\section*{Question}

I want the elastic field of a 60$^\circ$ dislocation in silicon without replacing the crystal by an isotropic medium. For fields that do not vary along the line I tried $\mathbf u=\mathbf a f(x_1+px_2)$ and found a quadratic eigenvalue problem for $p$. How does it become an ordinary six-dimensional one? Why do the roots come in complex conjugate pairs? Which orthogonality relation fixes the amplitudes, and what stress does the dislocation exert on its glide plane?

\section*{Answer}

\textbf{Premises.} The medium is homogeneous and linearly elastic, without body forces, at small strain. The stiffness has the symmetries $C_{ijkl}=C_{jikl}=C_{klij}$, and the strain energy is positive for every nonzero strain. Fields depend on $x_1,x_2$; repeated Latin indices are summed from 1 to 3. A superscript $T$ is a transpose, and a bar over a vector or matrix a complex conjugate. Products such as $\mathbf a\cdot\mathbf b$ contain no conjugation.

\subsection*{1. From equilibrium to the sextic equation}

Define the real matrices
\begin{equation}
Q_{ik}=C_{i1k1},\qquad R_{ik}=C_{i1k2},\qquad T_{ik}=C_{i2k2}.
\end{equation}
Equilibrium reads $C_{ijkl}\,\partial_j\partial_l u_k=0$. For $\mathbf u=\mathbf a f(z)$ with $z=x_1+px_2$, each $\partial_1$ gives a factor 1 and each $\partial_2$ a factor $p$. For $f''\neq0$ this leaves
\begin{equation}
\left[Q+p(R+R^T)+p^2T\right]\mathbf a=0. \label{quad}
\end{equation}

Suppose $p$ were real. The bracket would be a real symmetric singular matrix, so $\mathbf a$ could be chosen real. With $\mathbf n=(1,p,0)$, multiplication by $\mathbf a^T$ would give
\begin{equation}
0=C_{ijkl}a_in_ja_kn_l=C_{ijkl}\varepsilon_{ij}\varepsilon_{kl},\qquad
\varepsilon_{ij}=\tfrac12(a_in_j+a_jn_i).
\end{equation}
This strain is nonzero: if $\varepsilon\mathbf n=0$, then $\mathbf a|\mathbf n|^2+\mathbf n(\mathbf a\cdot\mathbf n)=0$; its product with $\mathbf n$ gives $\mathbf a\cdot\mathbf n=0$, hence $\mathbf a=0$. Positive energy therefore excludes real $p$. The same argument with $\mathbf n=(0,1,0)$ shows that $T$ is positive definite. The determinant of \eqref{quad} thus has degree six and real coefficients, and its roots form three conjugate pairs. Label them so that $\operatorname{Im}p_\alpha>0$ for $\alpha=1,2,3$.

\subsection*{2. The linear eigenvalue problem}

Hooke's law gives $\sigma_{i1}=[(Q+pR)\mathbf a]_if'$ and $\sigma_{i2}=[(R^T+pT)\mathbf a]_if'$. Define
\begin{equation}
\mathbf b=(R^T+pT)\mathbf a. \label{b}
\end{equation}
Equation \eqref{quad} then says
\begin{equation}
-p\,\mathbf b=(Q+pR)\mathbf a. \label{pb}
\end{equation}
Hence the stress function $\boldsymbol\varphi=\mathbf b f$ satisfies $\sigma_{i1}=-\partial_2\varphi_i$ and $\sigma_{i2}=\partial_1\varphi_i$.

Solve \eqref{b} for $p\mathbf a$ and insert the result in \eqref{pb}:
\begin{align}
p\mathbf a&=-T^{-1}R^T\mathbf a+T^{-1}\mathbf b,\\
p\mathbf b&=(RT^{-1}R^T-Q)\mathbf a-RT^{-1}\mathbf b.
\end{align}
With $\boldsymbol\xi=(\mathbf a,\mathbf b)$ this is
\begin{equation}
N\boldsymbol\xi=p\boldsymbol\xi,\qquad
N=\begin{pmatrix}-T^{-1}R^T&T^{-1}\\ RT^{-1}R^T-Q&-RT^{-1}\end{pmatrix}. \label{N}
\end{equation}
Conversely, the first row of \eqref{N} returns \eqref{b}, the second then returns \eqref{pb}, and eliminating $\mathbf b$ restores \eqref{quad}. If $\mathbf a=0$, then \eqref{b} gives $\mathbf b=0$, so no eigenvector is lost or added.

\subsection*{3. Orthogonality}

Let $J=\begin{pmatrix}0&I\\I&0\end{pmatrix}$. Exchanging the block rows of $N$ shows that $JN$ is symmetric. For two eigenvectors,
\begin{equation}
p_j\,\boldsymbol\xi_i^TJ\boldsymbol\xi_j=\boldsymbol\xi_i^TJN\boldsymbol\xi_j
=p_i\,\boldsymbol\xi_i^TJ\boldsymbol\xi_j .
\end{equation}
Now assume that the six roots are distinct. The product vanishes for $i\ne j$. The eigenvectors form a basis and $J$ is invertible, so $\boldsymbol\xi_i^TJ\boldsymbol\xi_i\neq0$ and can be scaled to 1:
\begin{equation}
\mathbf b_i\cdot\mathbf a_j+\mathbf a_i\cdot\mathbf b_j=\delta_{ij},\qquad i,j=1,\dots,6. \label{orth}
\end{equation}

Collect the three vectors with $\operatorname{Im}p>0$ as columns of $A$ and $B$. Superposing them with their conjugates gives the real fields
\begin{equation}
\mathbf u=2\operatorname{Re}[A\mathbf f],\qquad
\boldsymbol\varphi=2\operatorname{Re}[B\mathbf f],\qquad f_\alpha=f_\alpha(z_\alpha). \label{fields}
\end{equation}
Let $X=\begin{pmatrix}A&\bar A\\B&\bar B\end{pmatrix}$. Equation \eqref{orth} is $X^TJX=I$, so $X^{-1}=X^TJ$ and $XX^T=J$. The lower right block of the latter is $BB^T+\bar B\bar B^T=0$. Thus
\begin{equation}
L=-2iBB^T
\end{equation}
is real.

\subsection*{4. The dislocation}

Let the line run along $x_3$ with Burgers vector $\boldsymbol\beta$. The convention is $\oint d\mathbf u=\boldsymbol\beta$ on a counterclockwise circuit, with $x_3$ pointing to the viewer. No net force acts on the line, so $\oint d\boldsymbol\varphi=0$. Try
\begin{equation}
f_\alpha=\frac{q_\alpha}{2\pi i}\ln z_\alpha .
\end{equation}
The map from $(x_1,x_2)$ to $(\operatorname{Re}z_\alpha,\operatorname{Im}z_\alpha)$ is linear with determinant $\operatorname{Im}p_\alpha>0$. It preserves orientation, and $\ln z_\alpha$ gains $2\pi i$ per circuit. The two conditions become
\begin{equation}
X\begin{pmatrix}\mathbf q\\\bar{\mathbf q}\end{pmatrix}=\begin{pmatrix}\boldsymbol\beta\\0\end{pmatrix}
\quad\Rightarrow\quad \mathbf q=B^T\boldsymbol\beta,
\end{equation}
where $X^{-1}=X^TJ$ was used.

On a ray at polar angle $\theta$, $z_\alpha=r(\cos\theta+p_\alpha\sin\theta)$. The traction on the plane containing this ray and the line, with normal $(-\sin\theta,\cos\theta,0)$, is
\begin{equation}
\mathbf t=\sin\theta\,\partial_2\boldsymbol\varphi+\cos\theta\,\partial_1\boldsymbol\varphi
=\frac{\partial\boldsymbol\varphi}{\partial r}
=\frac{1}{2\pi r}\,2\operatorname{Re}[-iBB^T]\boldsymbol\beta=\frac{L\boldsymbol\beta}{2\pi r}. \label{t}
\end{equation}

\subsection*{5. Silicon}

Take the line along $[1\bar10]$, the glide plane $(111)$ and $\boldsymbol\beta$ along $[10\bar1]$. The angle between line and $\boldsymbol\beta$ has cosine $1/2$. Since \eqref{t} holds for every ray, convenient axes are $x_1\parallel[110]$, $x_2\parallel[001]$, $x_3\parallel[1\bar10]$. In them the unit vector along $\boldsymbol\beta$ is $\hat{\boldsymbol\beta}=(1/2,-1/\sqrt2,1/2)$.

If $g_{im}$ is the component of axis $i$ on cube axis $m$, the cubic stiffness is
\begin{equation}
C_{ijkl}=C_{12}\delta_{ij}\delta_{kl}+C_{44}(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})
+(C_{11}-C_{12}-2C_{44})\sum_m g_{im}g_{jm}g_{km}g_{lm}.
\end{equation}
With $M=(C_{11}+C_{12}+2C_{44})/2$ this gives
\begin{equation}
Q=\operatorname{diag}\!\left(M,C_{44},\tfrac{C_{11}-C_{12}}2\right),\quad
T=\operatorname{diag}(C_{44},C_{11},C_{44}),\quad R_{12}=C_{12},\quad R_{21}=C_{44},
\end{equation}
and the other $R_{ik}$ vanish. The third component decouples.

\emph{Third component.} Here $p_3=i\sqrt{(C_{11}-C_{12})/(2C_{44})}$. With $\mathbf a=(0,0,1)$ and $\mathbf b=(0,0,p_3C_{44})$, division by $2\mathbf a\cdot\mathbf b$ normalises $\mathbf b\mathbf b^T$, so
\begin{equation}
L_{33}=-ip_3C_{44}=\sqrt{C_{44}(C_{11}-C_{12})/2}.
\end{equation}

\emph{In-plane components.} The symmetry $\sigma_{12}=\sigma_{21}$ requires $b_1=-pb_2$; choose $\mathbf b=(-p,1,0)$. Then $\sigma_{11}=p^2f'$ and $\sigma_{22}=f'$. With $D=MC_{11}-C_{12}^2$, Hooke's law for the normal strains gives
\begin{equation}
a_1=\frac{C_{11}p^2-C_{12}}{D},\qquad a_2=\frac{M-C_{12}p^2}{pD}.
\end{equation}
The shear law $-p=C_{44}(a_2+pa_1)$ becomes
\begin{equation}
p^4+mp^2+P^2=0,\qquad m=\frac{D}{C_{11}C_{44}}-\frac{2C_{12}}{C_{11}},\qquad P=\sqrt{M/C_{11}} .
\end{equation}
For the values below $m^2<4P^2$, so $p^2$ is not real and the two upper roots obey $p_2=-\bar p_1$. They differ from each other and from the imaginary $p_3$, as \eqref{orth} requires. Hence $p_1p_2=-P$, and $(p_1+p_2)^2=-m-2P$ gives $p_1+p_2=i\sqrt{m+2P}$.

Using $M=C_{11}p_1^2p_2^2$,
\begin{equation}
2\mathbf a_1\cdot\mathbf b_1=\frac{2(M-C_{11}p_1^4)}{p_1D}=\frac{2C_{11}p_1(p_2^2-p_1^2)}{D},
\end{equation}
and exchanging the labels gives the second norm. Summing $-2i\,\mathbf b\mathbf b^T/(2\mathbf a\cdot\mathbf b)$ over the two roots yields $L_{12}=0$ and
\begin{align}
L_{11}&=\frac{iD}{C_{11}(p_1+p_2)}=\frac{D}{C_{11}\sqrt{m+2P}},\\
L_{22}&=\frac{-iD}{C_{11}p_1p_2(p_1+p_2)}=\frac{L_{11}}{P}.
\end{align}

The component of \eqref{t} along $\hat{\boldsymbol\beta}$ is therefore
\begin{equation}
\tau=\frac{K|\boldsymbol\beta|}{2\pi r},\qquad
K=\hat{\boldsymbol\beta}^TL\hat{\boldsymbol\beta}=\frac{L_{11}}4+\frac{L_{22}}2+\frac{L_{33}}4 .
\end{equation}

\textbf{Numbers.} The compiled values (Oses 2018) are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa. They satisfy the cubic conditions for positive strain energy, $C_{44}>0$, $C_{11}>|C_{12}|$ and $C_{11}+2C_{12}>0$. The roots are
\begin{equation}
p_{1,2}=\pm 0.449+0.939\,i,\qquad p_3=0.800\,i .
\end{equation}
They give $L_{11}=90.3$ GPa, $L_{22}=83.4$ GPa and $L_{33}=63.6$ GPa, hence $K=80.2$ GPa.

At a distance $r=100\,|\boldsymbol\beta|$ from the line, along $[11\bar2]$ in the glide plane with normal $[111]$, the resolved shear stress is
\begin{equation}
\tau=128\ \text{MPa}.
\end{equation}
The length of the Burgers vector cancels, so the three elastic constants suffice.

The coefficient $K$ rises steadily from 63.6 GPa for a screw dislocation to 85.7 GPa for an edge dislocation. The plot shows $K=\hat{\boldsymbol\beta}^TL\hat{\boldsymbol\beta}$ as $\hat{\boldsymbol\beta}$ turns within the glide plane $(111)$, with the line fixed along $[1\bar10]$ and the elastic constants of silicon given above. The vertical line marks the 60$^\circ$ dislocation.

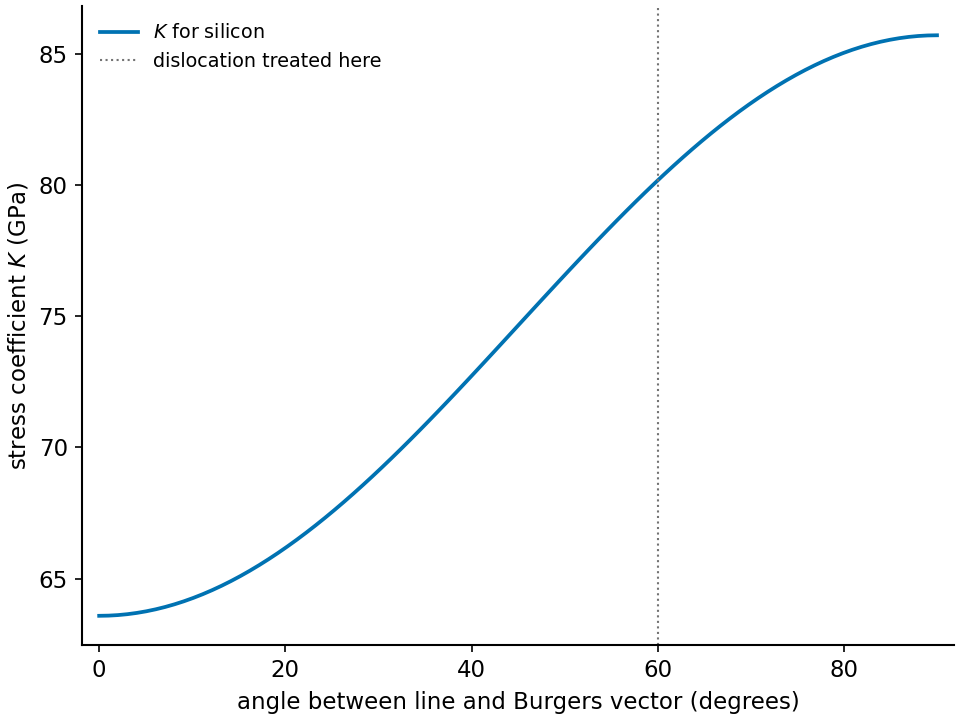

